# Three-body correction to the third virial coefficient

The virial coefficients of a one-component fluid with pressure $P$, number density $\rho$ and temperature $T$ are defined by

$$\beta P=\rho+B_2\rho^2+B_3\rho^3+O(\rho^4),\qquad \beta=\frac{1}{k_BT}. \tag{1}$$

They are taken per particle, so $B_2$ is a volume and $B_3$ a volume squared. We first find what a non-additive three-body energy does to these two coefficients for a general pair potential. We then evaluate the correction for hard spheres with an Axilrod–Teller triple-dipole tail and establish its sign at high temperature.

## Premises and notation

**P1. Classical fluid.** The particles are identical and structureless, and they obey classical statistical mechanics in a three-dimensional cubic box of volume $V$. No external field acts inside the box.

**P2. Energies.** Let $U_N$ be the potential energy of $N$ particles and $r_{ij}$ the distance between particles $i$ and $j$. We set

$$U_1=0,\qquad U_2=u_{12},\qquad U_3=u_{12}+u_{13}+u_{23}+u_{123}.$$

The pair potential $u_{ij}=u(r_{ij})$ is the energy of an isolated pair. The non-additive energy $u_{123}$ is what remains of the energy of an isolated triple after the three pair energies are subtracted, and it is a symmetric function of the three distances. Where a pair energy is infinite, the Boltzmann factor of the triple vanishes and we put $u_{123}=0$.

**P3. Short range.** Define the pair Boltzmann factor, the Mayer function and its three-body counterpart by

$$e_{ij}=\exp(-\beta u_{ij}),\qquad f_{ij}=e_{ij}-1,\qquad f_{123}=\exp(-\beta u_{123})-1.$$

The sign $\iint$ stands for $\int d^3r_2\int d^3r_3$ over all space, with particle 1 held at the origin. We require that $f(r)$ be bounded and absolutely integrable, and that $\iint e_{12}e_{13}e_{23}\,|f_{123}|$ be finite.

**P4. Dilute gas.** In the limit $V\to\infty$ the pressure has a power series in the activity, whose coefficients are the limits of the finite-volume coefficients.

## Step 1. Expand the pressure in the activity

Integrating over the momenta gives the grand partition function

$$\Xi=\sum_{N=0}^{\infty}\frac{z^N}{N!}Z_N,\qquad Z_N=\int_V d^3r_1\cdots\int_V d^3r_N\,\exp(-\beta U_N),$$

with $Z_0=1$ and $Z_1=V$. The activity is $z=\exp(\beta\mu)/\Lambda^3$, where $\mu$ is the chemical potential and $\Lambda$ the thermal de Broglie wavelength. The pressure follows from $\beta PV=\ln\Xi$, and the density from $\rho=z\,\partial(\beta P)/\partial z$ at fixed $T$ and $V$.

Insert $y=Z_1z+Z_2z^2/2+Z_3z^3/6+\dots$ into $\ln(1+y)=y-y^2/2+y^3/3-\dots$ and collect powers of $z$:

$$\beta P=z+b_2z^2+b_3z^3+\dots,\qquad \rho=z+2b_2z^2+3b_3z^3+\dots \tag{2}$$

The cluster coefficients are

$$b_2=\frac{Z_2-Z_1^2}{2V},\qquad b_3=\frac{Z_3-3Z_1Z_2+2Z_1^3}{6V}. \tag{3}$$

No assumption of additivity has entered. The coefficient of $z^l$ is built from $Z_1,\dots,Z_l$, so energies of four or more particles do not affect $b_2$ or $b_3$.

## Step 2. Eliminate the activity

Put $z=\rho+c_2\rho^2+c_3\rho^3+\dots$ into the density series in (2). The terms in $\rho^2$ and $\rho^3$ have to cancel, which requires

$$c_2+2b_2=0,\qquad c_3+4b_2c_2+3b_3=0.$$

Hence $c_2=-2b_2$ and $c_3=8b_2^2-3b_3$. The pressure series becomes

$$\beta P=\rho+(c_2+b_2)\rho^2+(c_3+2b_2c_2+b_3)\rho^3+\dots,$$

and comparison with (1) gives

$$B_2=-b_2,\qquad B_3=4b_2^2-2b_3. \tag{4}$$

## Step 3. Write the coefficients as cluster integrals

By P2, $Z_2-Z_1^2$ is the integral of $e_{12}-1=f_{12}$ over both positions. Change to the position of particle 1 and the separation from it. At fixed separation, the integral over particle 1 gives $V$ times the fraction of the box for which both particles lie inside. This fraction lies between 0 and 1 and tends to 1 as $V\to\infty$. By P3 and the dominated convergence theorem,

$$B_2=-b_2=-\frac12\int f(r)\,d^3r. \tag{5}$$

The energy $u_{123}$ appears in neither $Z_1$ nor $Z_2$. **At a fixed pair potential, the three-body energy leaves $B_2$ unchanged.**

For $b_3$, write each term of the numerator in (3) as an integral over three positions. The term $Z_1^3$ is the integral of 1. The product $Z_1Z_2$ is the integral of any one of $e_{12}$, $e_{13}$, $e_{23}$, so $3Z_1Z_2$ is the integral of their sum. The numerator is therefore the integral of

$$W=e_{12}e_{13}e_{23}\,(1+f_{123})-e_{12}-e_{13}-e_{23}+2.$$

Substitute $e_{ij}=1+f_{ij}$ in the terms that do not contain $f_{123}$. The constants cancel, as do the terms with a single Mayer function, and we are left with

$$W=f_{12}f_{13}+f_{12}f_{23}+f_{13}f_{23}+f_{12}f_{13}f_{23}+e_{12}e_{13}e_{23}f_{123}. \tag{6}$$

Each term is absolutely integrable at fixed position of particle 1. For the first three this follows from the integrability of $f$, for the fourth from its boundedness as well, and for the fifth from the last condition of P3. The argument that led to (5) then gives $b_3=\frac16\iint W$.

Each of the first three terms is a chain of two bonds. With the two bond vectors as integration variables the Jacobian is 1, and the integral factorises into $\left(\int f\,d^3r\right)^2=4b_2^2$. Thus

$$b_3=2b_2^2+\frac16\iint f_{12}f_{13}f_{23}+\frac16\iint e_{12}e_{13}e_{23}f_{123}.$$

In (4) the chain contribution cancels the term $4b_2^2$. What remains is

$$B_3=B_3^{\rm add}+\Delta B_3,\qquad B_3^{\rm add}=-\frac13\iint f_{12}f_{13}f_{23}, \tag{7}$$

$$\boxed{\;\Delta B_3=-\frac13\iint e_{12}e_{13}e_{23}\left[\exp(-\beta u_{123})-1\right]\;} \tag{8}$$

Equation (8) holds under P1–P4, to all orders in $u_{123}$. It vanishes for $u_{123}=0$, so $B_3^{\rm add}$ is the third virial coefficient of the fluid with the same pair potential and additive forces.

In diagram language, each $f_{ij}$ is a bond between two points and $f_{123}$ is a filled triangle joining three. Expanding the three factors $e_{ij}$ in (8) produces eight labelled diagrams. If $\iint|f_{123}|$ is also finite, each of them converges absolutely, because $f$ is bounded by P3. Those that differ by a relabelling then have equal integrals, so under this condition

$$\Delta B_3=-\frac13\iint f_{123}\left(1+3f_{12}+3f_{12}f_{13}+f_{12}f_{13}f_{23}\right).$$

The product $e_{12}e_{13}e_{23}$ thus sums the filled triangles carrying zero, one, two and three pair bonds.

## Step 4. Expand to first order in the three-body energy

Taylor's theorem with the Lagrange remainder states that, for real $y$,

$$1-\exp(-y)=y-\tfrac12y^2\exp(-\xi),$$

with $\xi$ between 0 and $y$. Set $y=\beta u_{123}$ in (8) and keep the pair factors unexpanded. The linear term gives

$$\boxed{\;\Delta B_3^{(1)}=\frac{\beta}{3}\iint e_{12}e_{13}e_{23}\,u_{123}\;} \tag{9}$$

To control the remainder we add two conditions. First, $|u_{123}|$ and $u_{123}^2$ are integrable with the weight $e_{12}e_{13}e_{23}$. Second, there is a number $m\ge0$ such that $\beta u_{123}\ge-m$ wherever this weight is nonzero. Then $0<\exp(-\xi)\le\exp(m)$, and since the weight is non-negative,

$$0\le\Delta B_3^{(1)}-\Delta B_3\le\frac{\beta^2}{6}\exp(m)\iint e_{12}e_{13}e_{23}\,u_{123}^2. \tag{10}$$

The first-order result is therefore an upper bound on the full correction, whatever the sign of $u_{123}$.

## Step 5. Specify hard spheres with a triple-dipole tail

**P5. Model.** The pair potential is that of hard spheres of diameter $\sigma$, so $e(r)=0$ for $r<\sigma$ and $e(r)=1$ for $r\ge\sigma$. When no two spheres overlap, the three-body energy has the Axilrod–Teller form

$$u_{123}=\frac{\nu\,g}{(r_{12}r_{13}r_{23})^3},\qquad g=1+3\cos\theta_1\cos\theta_2\cos\theta_3. \tag{11}$$

Here $\theta_i$ is the interior angle of the triangle at particle $i$, and the constant $\nu>0$ has the dimension of energy times length to the ninth power. Temperature enters through the dimensionless coupling

$$\lambda=\frac{\beta\nu}{\sigma^9},$$

and high temperature means $\lambda\ll1$.

We need the range of $g$. The product of three cosines is at least $-1$, so $g\ge-2$. This value is reached for three particles on a line, where the angles are $0$, $0$ and $\pi$. For the upper limit, label the particles so that $\theta_3$ is acute. Because the angles sum to $\pi$,

$$\cos\theta_1\cos\theta_2=\tfrac12\left[\cos(\theta_1-\theta_2)-\cos\theta_3\right]\le\tfrac12(1-\cos\theta_3).$$

The product of the three cosines is then at most $\frac12\cos\theta_3(1-\cos\theta_3)\le\frac18$, with equality for the equilateral triangle. Hence

$$-2\le g\le\frac{11}{8}. \tag{12}$$

The three-body energy is repulsive for equilateral triples and attractive for collinear ones. The integrand of (9) takes both signs, and we have to do the integral to find the sign of the correction.

## Step 6. Change to triangle coordinates

Consider an integrand $F$ that is a function of the three distances. Integration over the direction of particle 2 gives $d^3r_2=4\pi r_{12}^2\,dr_{12}$. With the polar axis along the line from 1 to 2, integration over the azimuth of particle 3 gives $d^3r_3=2\pi r_{13}^2\,dr_{13}\,d(\cos\theta_1)$. The law of cosines,

$$r_{23}^2=r_{12}^2+r_{13}^2-2r_{12}r_{13}\cos\theta_1,$$

yields $|d(\cos\theta_1)|=r_{23}\,dr_{23}/(r_{12}r_{13})$ at fixed $r_{12}$ and $r_{13}$. Therefore

$$\iint F=8\pi^2\int F\,r_{12}r_{13}r_{23}\,dr_{12}\,dr_{13}\,dr_{23}, \tag{13}$$

where the three lengths range over all values that satisfy the triangle inequalities.

If $F$ is symmetric, we may order the sides and multiply by $3!=6$. Call the shortest side $r$, the middle one $sr$ and the longest $tr$. The ordering and the triangle inequality together read $1\le s\le t\le s+1$. The Jacobian of the change to $(r,s,t)$ is $r^2$, and the product of the sides is $r^3st$. No two spheres overlap if the shortest side is at least $\sigma$, so the three pair factors reduce to a lower limit on $r$:

$$\iint e_{12}e_{13}e_{23}\,F=48\pi^2\int_\sigma^\infty r^5\,dr\int_1^\infty ds\int_s^{s+1}dt\;st\,F. \tag{14}$$

In these variables $u_{123}=\nu g/(r^9s^3t^3)$. The law of cosines, applied to each angle, shows that $g$ is independent of the size $r$:

$$g(s,t)=1+\frac{3\,(s^2+t^2-1)(1+t^2-s^2)(1+s^2-t^2)}{8s^2t^2}. \tag{15}$$

Every power of $u_{123}$ thus separates into a size integral and a shape integral. For integer $n\ge1$ the size integral is $\int_\sigma^\infty r^{5-9n}\,dr=\sigma^{6-9n}/(9n-6)$, and

$$\iint e_{12}e_{13}e_{23}\,(\beta u_{123})^n=\frac{48\pi^2\sigma^6\lambda^n}{9n-6}\,K_n,\qquad K_n=\int_1^\infty ds\int_s^{s+1}dt\,\frac{g^n}{(st)^{3n-1}}. \tag{16}$$

The shape integrals converge absolutely: $|g|\le2$ and $t\ge s$, so the inner integral is at most $2^ns^{2-6n}$ in magnitude. Outside the cores we also have $|\beta u_{123}|\le2\lambda$, which gives $|f_{123}|\le|\beta u_{123}|\exp(2\lambda)$. The hard-sphere Mayer function is bounded and vanishes beyond $\sigma$. The model therefore satisfies P3 and the integrability condition of Step 4.

## Step 7. Evaluate the first-order integral

Multiplying out the three brackets in (15) gives

$$-t^6+(s^2+1)t^4+(s^2-1)^2t^2-(s^2-1)^2(s^2+1).$$

The integrand of $K_1$ is then a sum of powers of $t$:

$$\frac{g}{s^2t^2}=\frac{1}{8s^4}\left[-3t^2+3(s^2+1)+\frac{3s^4+2s^2+3}{t^2}-\frac{3(s^2-1)^2(s^2+1)}{t^4}\right].$$

An antiderivative with respect to $t$ is

$$G(s,t)=\frac{1}{8s^4}\left[-t^3+3(s^2+1)t-\frac{3s^4+2s^2+3}{t}+\frac{(s^2-1)^2(s^2+1)}{t^3}\right].$$

At the upper limit $t=s+1$, the first two terms in the bracket add up to $2(s^3+1)$ and the last two to $-2(s^3+1)$, so $G(s,s+1)=0$. At the lower limit $t=s$, the terms in $s^3$ and in $s$ cancel, and the bracket equals $-4/s+1/s^3$. Subtracting the two limits,

$$\int_s^{s+1}\frac{g}{s^2t^2}\,dt=\frac{4s^2-1}{8s^7}. \tag{17}$$

This is positive for every $s\ge1$. For any given pair of shorter sides, the repulsive triangles outweigh the attractive ones once the longest side is integrated out. The remaining integral is

$$K_1=\int_1^\infty\left(\frac{1}{2s^5}-\frac{1}{8s^7}\right)ds=\frac18-\frac1{48}=\frac{5}{48}.$$

Equation (16) with $n=1$ now has the value $16\pi^2\sigma^6\lambda K_1=5\pi^2\sigma^6\lambda/3$. By (9) we take one third of it:

$$\boxed{\;\Delta B_3^{(1)}=\frac{5\pi^2}{9}\,\lambda\,\sigma^6=\frac{5\pi^2}{9}\,\frac{\nu}{k_BT\,\sigma^3}>0\;} \tag{18}$$

For hard-sphere cores the first-order correction is positive and falls as $1/T$. By (1), its contribution to the pressure at order $\rho^3$ is independent of temperature:

$$\Delta P^{(1)}=k_BT\rho^3\,\Delta B_3^{(1)}=\frac{5\pi^2}{9}\,\frac{\nu\rho^3}{\sigma^3}. \tag{19}$$

## Step 8. Bound the full correction

To apply (10) we need a value of $m$. A negative $g$ requires a negative cosine, hence an obtuse angle. The square of the side opposite that angle exceeds the sum of the squares of the other two, which is at least $2\sigma^2$. The product of the three sides then exceeds $\sqrt2\,\sigma^3$. With $g\ge-2$ this gives

$$\beta u_{123}\ge-\frac{2\lambda}{(\sqrt2)^3}=-\frac{\lambda}{\sqrt2},$$

so we may take $m=\lambda/\sqrt2$.

Next we bound $K_2$ by using $g^2\le4$ and extending the range of $t$ to infinity:

$$K_2\le4\int_1^\infty\frac{ds}{s^5}\int_s^\infty\frac{dt}{t^5}=\int_1^\infty\frac{ds}{s^9}=\frac18.$$

By (16), the right side of (10) equals $\frac23\pi^2\sigma^6\lambda^2K_2\exp(m)$, which is at most $\frac1{12}\pi^2\sigma^6\lambda^2\exp(m)$. Dividing by (18),

$$1-\frac{3}{20}\,\lambda\exp\!\left(\frac{\lambda}{\sqrt2}\right)\le\frac{\Delta B_3}{\Delta B_3^{(1)}}\le1. \tag{20}$$

The left side decreases with $\lambda$ and is still positive at $\lambda=1$, where it equals 0.696. **Under P1–P5 the full correction (8) is therefore positive for $0<\lambda\le1$**, that is, for $k_BT\ge\nu/\sigma^9$. Its ratio to the first-order value tends to 1 as $\lambda\to0$.

The higher orders follow by expanding the exponential in (8) and using (16):

$$\Delta B_3=16\pi^2\sigma^6\sum_{n=1}^\infty\frac{(-1)^{n+1}\lambda^nK_n}{n!\,(9n-6)}. \tag{21}$$

Integration term by term is allowed because the absolute values of the terms of the exponential series, from $n=1$ on, sum to at most $|\beta u_{123}|\exp(2\lambda)$, which is integrable outside the cores by Step 6.

## Step 9. Compare with the additive coefficient

For hard spheres $f=-1$ inside the core and $f=0$ outside, so (5) gives

$$B_2=\frac{2\pi}{3}\sigma^3. \tag{22}$$

The product $f_{12}f_{13}f_{23}$ equals $-1$ when the longest side of the triangle is below $\sigma$ and vanishes otherwise. In (13) we now call the longest side $\ell$, the middle one $v\ell$ and the shortest $w\ell$. The ordering and the triangle inequality require $\frac12\le v\le1$ and $1-v\le w\le v$. Including the factor 6 for the orderings, (7) becomes

$$B_3^{\rm add}=16\pi^2\int_0^\sigma\ell^5\,d\ell\int_{1/2}^1dv\int_{1-v}^{v}vw\,dw.$$

The integral over $w$ gives $v(2v-1)/2$, whose integral over $v$ is $5/48$. The integral over $\ell$ gives $\sigma^6/6$. Hence

$$B_3^{\rm add}=\frac{5\pi^2}{18}\sigma^6. \tag{23}$$

Comparison with (18) shows that $\Delta B_3^{(1)}=2\lambda B_3^{\rm add}$. Together with (20), this gives the high-temperature form of the third virial coefficient of the model:

$$B_3=\frac{5\pi^2}{18}\,\sigma^6\left[1+\frac{2\nu}{k_BT\sigma^9}+O(\lambda^2)\right]. \tag{24}$$

## Numerical illustration

Take a model process gas obeying P1–P5, with an assumed core diameter $\sigma$ of 3.5 Å and an assumed triple-dipole coefficient $\nu$ of 200 eV Å⁹. The results below belong to this model. Let the temperature be 600 K.

The three-body energy scale $\nu/\sigma^9$ is 2.54 meV and $k_BT$ is 51.7 meV, so the coupling $\lambda$ is 0.0491. This lies in the range where Step 8 guarantees a positive correction. From (22), $B_2$ is 89.8 Å³, with or without the tail.

Numerical quadrature of the shape integrals in (16) gives 0.0395 for $K_2$ and 0.0207 for $K_3$. The contributions to $B_3$ are then:

| Quantity | Equation | Value in Å⁶ |
|---|---|---|
| Additive part $B_3^{\rm add}$ | (23) | 5039.7 |
| First-order correction $\Delta B_3^{(1)}$, also the upper bound | (18) | 494.7 |
| Second-order term | (21), $n=2$ | −1.2 |
| Third-order term | (21), $n=3$ | 0.0056 |
| $\Delta B_3$ summed through third order | (21) | 493.5 |
| Lower bound on $\Delta B_3$ | (20) | 490.9 |

At first order the tail raises $B_3$ by 9.82 % of its hard-sphere value. The sum through third order lies 0.23 % below the first-order result, within the 0.76 % that (20) allows for all higher orders together.

The series (21) through third order is compared in the figure with the two bounds (20) for couplings up to $\lambda=1$, with the model gas at 600 K marked by a vertical line. All three are divided by $\Delta B_3^{(1)}$, so they depend on $\sigma$, $\nu$ and $T$ only through $\lambda$. The sum stays close to the upper bound: even at $\lambda=1$ it lies only 4.3 % below the first-order result, whereas the lower bound allows 30 %.

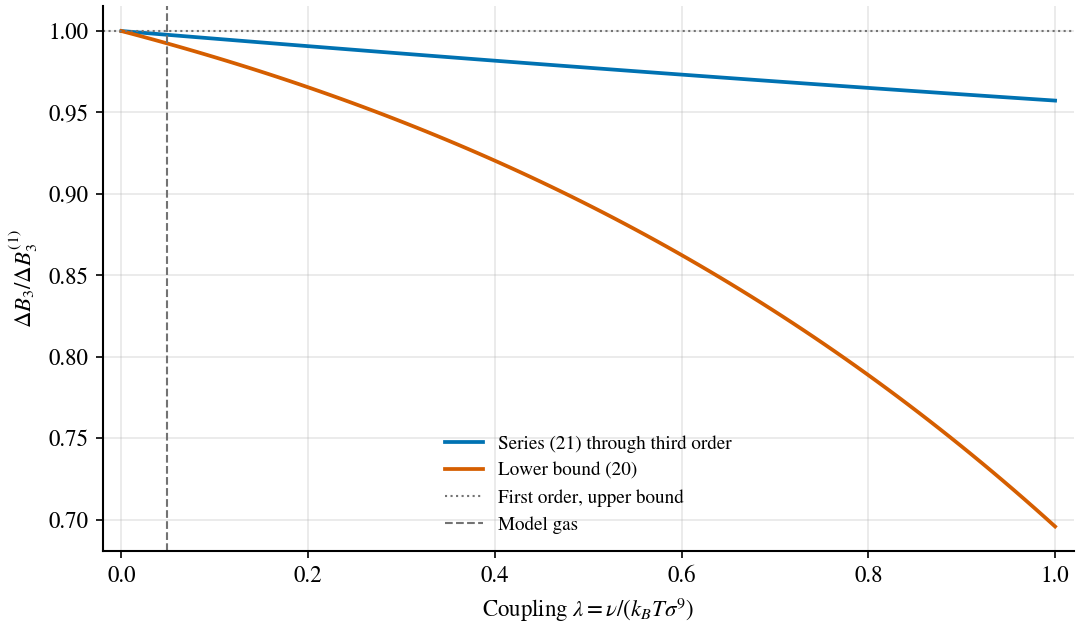

At a number density of 1 nm⁻³, the term $B_2\rho$ contributes 0.0898 to $\beta P/\rho$, the term $B_3^{\rm add}\rho^2$ contributes 0.00504, and the term $\Delta B_3^{(1)}\rho^2$ contributes 4.95 × 10⁻⁴. By (19), the last of these corresponds to a pressure increase of 4.10 kPa.